PIEZOELECTRICITY AS BIASED ELECTROSTRICTION: A THREE-COMPONENT MODEL OF TETRAGONAL BaTiO3

1. Conventions

Axes 1, 2, 3 lie along the cubic axes; the polar axis is 3. Strains x are measured from a cubic reference cell of edge a_c with P = 0. Shear strains are engineering strains, so x5 = 2 x13. E is the macroscopic field inside a single-domain crystal. Temperature is fixed, and all fields vary slowly enough for P to follow its equilibrium value. Stress σ is zero unless stated.

Susceptibilities are differential and taken at constant stress, in the state considered:

ε0 χij = ∂Pi/∂Ej.

Electrostriction in a cubic reference crystal:

x1 = Q11 P1² + Q12 (P2² + P3²)
x3 = Q11 P3² + Q12 (P1² + P2²)
x5 = Q44 P1 P3

and cyclic partners. Every term is even under P → −P. A term linear in E therefore needs a polarisation that is present before the field is applied.

2. General statement

Let the starting state have P = (0, 0, P3), with χ diagonal by tetragonal symmetry. Differentiate the strains.

Field along 3: δP3 = ε0 χ33 δE3, hence

d33 = ∂x3/∂E3 = 2 Q11 ε0 χ33 P3
d31 = ∂x1/∂E3 = 2 Q12 ε0 χ33 P3

Field along 1: δP1 = ε0 χ11 δE1. P1 enters x5 linearly, because P3 multiplies it:

d15 = ∂x5/∂E1 = Q44 ε0 χ11 P3

There is no factor 2 in d15: x5 is a product of two different components, not a square.

3. The model

Three variables P1, P2, P3 and a centrosymmetric energy density at zero stress:

f = −½ β Ps² (P1² + P2² + P3²) + ¼ β (P1⁴ + P2⁴ + P3⁴) + ½ γ (P1²P2² + P2²P3² + P3²P1²)

with γ > β > 0. Put S = P1² + P2² + P3² and R = P1²P2² + P2²P3² + P3²P1². Then

f = −½ β Ps² S + ¼ β S² + ½ (γ − β) R.

R is never negative, so the minima have R = 0 and S = Ps². These are six states, with P = ±Ps along one axis. Take P = (0, 0, Ps).

Equilibrium in a field is Ei = ∂f/∂Pi. The second derivatives of f at the minimum are the inverse susceptibilities:

1/(ε0 χ33) = 2 β Ps²
1/(ε0 χ11) = (γ − β) Ps²

The mixed derivatives vanish there. Dividing the two lines gives γ/β = 1 + 2 χ33/χ11.

4. Closed solution, field along the polar axis

With P1 = P2 = 0 the equilibrium condition is a cubic:

E3 = β P3 (P3² − Ps²).

Define E* = 2 β Ps³/(3√3) = Ps/(3√3 ε0 χ33) and cos φ = E3/E*, with 0 ≤ φ ≤ π. The identity 4cos³ψ − 3cos ψ = cos 3ψ gives

P3 = (2/√3) Ps cos(φ/3), for |E3| ≤ E*.

At E3 = 0, φ = π/2 and P3 = Ps. The strains follow:

x3 = (2/3) Q11 Ps² [1 + cos(2φ/3)]
x1 = (Q12/Q11) x3

Expansion about E3 = 0:

x3 = Q11 Ps² + 2 Q11 ε0 χ33 Ps E3 − 2 Q11 (ε0 χ33)² E3² + …

The linear coefficient is the d33 of section 2 with P3 = Ps. Multiplying by Q12/Q11 gives d31.

Stability. Against a change of length of P, the branch needs 3 P3² > Ps². Against rotation of P, it needs γ P3² > β Ps². For γ < 3β the second condition is the stricter one. It fails at E3 = −Er, where

Er = β Ps³ √(β/γ) (1 − β/γ).

For −Er < E3 < 0 the state is a local minimum; the reversed state has the lower energy.

5. Closed solution, field across the polar axis

Set E2 = E3 = 0 and P2 = 0. The condition along 3 gives P3² = Ps² − (γ/β) P1². Inserting this into the condition along 1:

E1 = P1 [(γ − β) Ps² + (β − γ²/β) P1²]
x5 = Q44 P1 √(Ps² − (γ/β) P1²)

These two lines give x5 against E1 with P1 as parameter. The slope at the origin is

x5/E1 → Q44 Ps/[(γ − β) Ps²] = Q44 ε0 χ11 Ps,

which is d15. The strains x1, x2 and x3 change in second order in E1, since P1 enters them squared.

6. Check by the direct effect

Apply a stress σ3. The energy becomes G = f − σ3 x3(P) + terms in σ3² free of P, with x3(P) the electrostrictive strain of section 1. At E = 0 and P1 = P2 = 0:

β P3 (P3² − Ps²) − 2 Q11 σ3 P3 = 0
P3 = √(Ps² + 2 Q11 σ3/β)

The slope at σ3 = 0 is Q11/(β Ps) = 2 Q11 ε0 χ33 Ps. Stress produces polarisation with the same d33 with which field produces strain.

7. Numbers

Lattice constants at 300 K (compiled values, Wikipedia): a = 3.994 Å, c = 4.034 Å.

Assumed model parameters:
Q11 = 0.11 m⁴/C²
Q12 = −0.045 m⁴/C²
Q44 = 0.06 m⁴/C²
χ33 = 160
χ11 = 3000

The cell edges fix Ps. From c = a_c (1 + Q11 Ps²) and a = a_c (1 + Q12 Ps²),

Ps² = (c/a − 1)/(Q11 − Q12 c/a).

Results of the model:

Ps = 0.254 C/m²
a_c = 4.006 Å
γ/β = 1.11
E* = 345 kV/cm
Er = 82.1 kV/cm
d33 = 79.1 pm/V
d31 = −32.4 pm/V
d15 = 405 pm/V

Here d15 exceeds d33. Their ratio is Q44 χ11/(2 Q11 χ33) = 5.11, in which Ps cancels.

8. Comparison: a linear dielectric under bias

Replace the double well by a single parabola, f = P3²/(2 ε0 χ33), with the same Q11 and χ33. Now P3 = ε0 χ33 E3 and

x3 = M E3², M = Q11 (ε0 χ33)².

Apply E3 = E0 + E1 cos ωt, where E0 and E1 are now the constant part and the amplitude of a field along 3:

x3 = M (E0² + ½ E1²) + 2 M E0 E1 cos ωt + ½ M E1² cos 2ωt.

Strain amplitudes: 2 M E0 E1 at ω and ½ M E1² at 2ω. The slope 2 M E0 equals 2 Q11 ε0 χ33 P0, with P0 = ε0 χ33 E0. This is the formula for d33, with an induced polarisation in place of a spontaneous one.

To imitate the ferroelectric, choose the bias Eb = Ps/(ε0 χ33) = 3√3 E*, here 1790 kV/cm. Then P0 = Ps and 2 M Eb = d33. The two models share the static strain Q11 Ps² and the linear response.

They differ in the next order. For any smooth P3(E3), with primes for derivatives by E3,

½ x3″ = Q11 (P3′² + P3 P3″).

Linear dielectric: P3″ = 0, and the coefficient of E3² is M.

Double well: P3″ = −6 β Ps (ε0 χ33)³, so P3 P3″ = −3 (ε0 χ33)². The coefficient is −2M.

An alternating field E1 cos ωt on the unbiased ferroelectric therefore gives, to leading order, d33 E1 at ω and −M E1² at 2ω. The second harmonic is −2 times that of the biased linear dielectric.

Change of x3 from its value without the added field E:

E (kV/cm) | double well | d33 E | biased linear dielectric
−50 | −4.07 × 10⁻⁴ | −3.96 × 10⁻⁴ | −3.90 × 10⁻⁴
10 | 7.87 × 10⁻⁵ | 7.91 × 10⁻⁵ | 7.93 × 10⁻⁵
50 | 3.85 × 10⁻⁴ | 3.96 × 10⁻⁴ | 4.01 × 10⁻⁴

At each of these fields the double well lies below the tangent d33 E and the linear dielectric above it.

The two models bend away from their common tangent in opposite directions, the double well downward and the biased linear dielectric upward. The curves give the change of x3 with the added field E along the polar axis, at zero stress and with Q11 = 0.11 m⁴/C², χ33 = 160 and Ps = 0.254 C/m² held fixed; the bias of the linear dielectric stays at Eb = 1790 kV/cm.

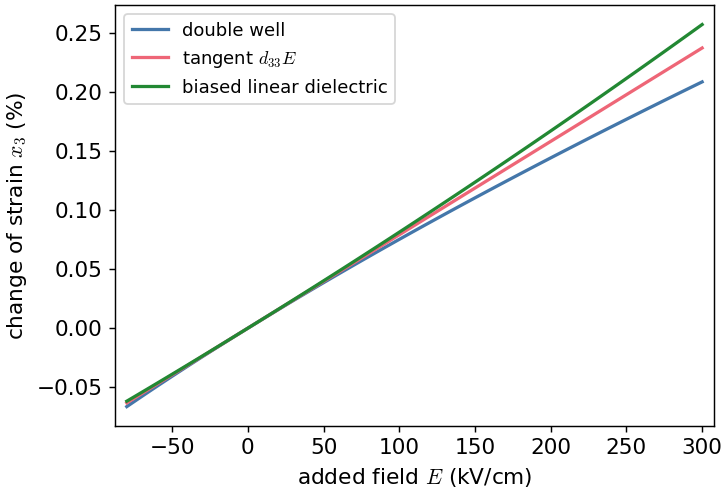

Harmonics of x3 for E1 = 10 kV/cm, with the double-well column taken from the Fourier integral of the closed solution:

component | double well | leading order | biased linear dielectric
ω | 7.91 × 10⁻⁵ | 7.91 × 10⁻⁵ | 7.91 × 10⁻⁵
2ω | −2.21 × 10⁻⁷ | −2.21 × 10⁻⁷ | 1.10 × 10⁻⁷

9. Summary

- Premises: strain quadratic in P, zero stress, single domain, slow fields, a smooth and stable branch P(E).
- Under these premises d33 = 2 Q11 ε0 χ33 P3, d31 = 2 Q12 ε0 χ33 P3 and d15 = Q44 ε0 χ11 P3.
- The formulas contain P3 and the local susceptibility; the origin of P3, spontaneous or induced, does not enter.
- Reversing P3 at fixed χ reverses the sign of all three coefficients.
- If P is linear in E, the amplitude at 2ω is ½ M E1². The quartic double well changes both its sign and its size.